**The problem.** Two parallel silicon surfaces face each other across vacuum at 300 K. Two readings of the total heat transfer coefficient, made for this exercise and rounded, are $H_1=$ 4820 W/(m² K) at $d_1=$ 10 nm and $H_2=$ 1430 W/(m² K) at $d_2=2d_1=$ 20 nm. Each has an independent standard error $\sigma_H=$ 20 W/(m² K). Both gaps share an unknown zero shift $\delta$, independent of the reading errors, with mean zero and standard deviation $\sigma_\delta=$ 0.2 nm.

The model assumes $H_i=h(d_i)+b$, with a gap-independent parallel path $b$. Find $b$ and the mean transmission $\bar\tau$ defined below.

**"Sum over channels."** For a small temperature difference,
$$h=\sum_{j=1}^{2}\int_0^\infty\frac{d\omega}{2\pi}\,\frac{\partial\Theta}{\partial T}\int_{k<k_c}\frac{d^2k}{(2\pi)^2}\,\mathcal T_j(\omega,k),\qquad \Theta=\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1}.$$
Here $j$ labels polarisation and $k$ is the lateral wavevector. The model sets $\mathcal T_j=0$ beyond $k_c=1/d$.

**"Each channel transmits at most one."** Take passive, isotropic surfaces that do not mix polarisations, and time dependence $e^{-i\omega t}$. For evanescent waves with decay constant $\kappa$, put $u=r_1e^{-\kappa d}$ and $v=r_2e^{-\kappa d}$, where $\mathrm{Im}\,r_{1,2}>0$. Then
$$\mathcal T=\frac{4\,\mathrm{Im}\,u\,\mathrm{Im}\,v}{|1-uv|^2}=1-\frac{|1-uv^*|^2}{|1-uv|^2}\le1.$$
For propagating waves, $|r_{1,2}|<1$ and
$$\mathcal T\le\frac{(1-|r_1|^2)(1-|r_2|^2)}{(1-|r_1||r_2|)^2}=1-\frac{(|r_1|-|r_2|)^2}{(1-|r_1||r_2|)^2}\le1.$$

**"Hence the bound."** With $x=\hbar\omega/k_BT$, one fully open channel conducts
$$\frac{k_B^2T}{2\pi\hbar}\int_0^\infty\frac{x^2e^x}{(e^x-1)^2}\,dx=\frac{\pi k_B^2T}{6\hbar}.$$
The disc $k<k_c$ holds $k_c^2/4\pi$ channels per area, so each polarisation gives at most $k_B^2Tk_c^2/(24\hbar)$. For both,
$$h=\bar\tau B(d),\qquad B(d)=\frac{k_B^2T}{12\hbar d^2},\qquad 0\le\bar\tau\le1,$$
where $\bar\tau$ averages $\mathcal T_j$ over polarisation, disc and frequency, the last with weight $\partial\Theta/\partial T$. At $d_1$, $B_1=B(d_1)=$ 4.52 × 10⁵ W/(m² K).

**"Solve for the parameters."** Assume that $\bar\tau$ is the same at both gaps. Since $B(d_2)=B_1/4$,
$$\bar\tau=\frac{4(H_1-H_2)}{3B_1},\qquad b=\frac{4H_2-H_1}{3}.$$
The readings give $\bar\tau=$ 0.0100 and $b=$ 300 W/(m² K).

The total flattens towards $b$ at wide gaps, while the radiative part $h$ keeps falling parallel to its bound $B(d)$ and drops below $b$ beyond about 39 nm. The curves are drawn against the gap at 300 K, with $\bar\tau$ and $b$ held at the values just found. The total passes through both readings by construction, since two readings fix two parameters.

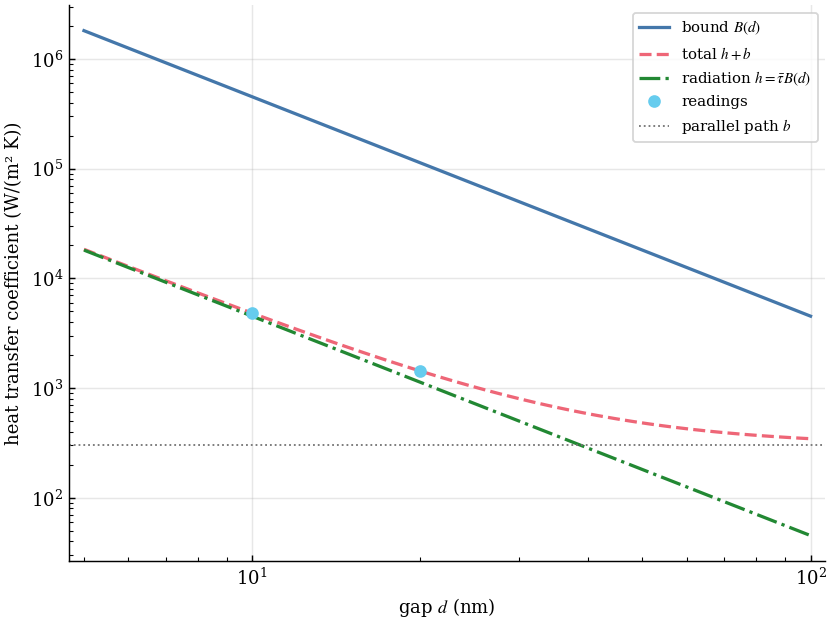

**"Propagate the errors."** A shift replaces $d_i$ by $d_i+\delta$ in $B$ while the readings stay fixed. Differentiating the solution at $\delta=0$ gives
$$\frac{\partial\bar\tau}{\partial\delta}=\frac{7\bar\tau}{3d_1},\qquad \frac{\partial b}{\partial\delta}=-\frac{\bar\tau B_1}{3d_1}.$$
To first order, the independent contributions add in quadrature:
$$\sigma_\tau^2=\frac{32\sigma_H^2}{9B_1^2}+\left(\frac{7\bar\tau\sigma_\delta}{3d_1}\right)^2,\qquad \sigma_b^2=\frac{17\sigma_H^2}{9}+\left(\frac{\bar\tau B_1\sigma_\delta}{3d_1}\right)^2.$$
Thus $\bar\tau=$ 0.0100 ± 0.0005 and $b=$ 300 ± 41 W/(m² K). The gap zero contributes more to $\sigma_\tau$ than the readings do.

**"What if the cutoff is unknown?"** Let $k_c=s/d$ with the same $s$ at both gaps. Then $h=\bar\tau s^2B(d)$, and the two readings fix the product $\bar\tau s^2$, not its factors. Its value is the 0.0100 found above. Because $\bar\tau\le1$, the central values require $s\ge$ 0.100.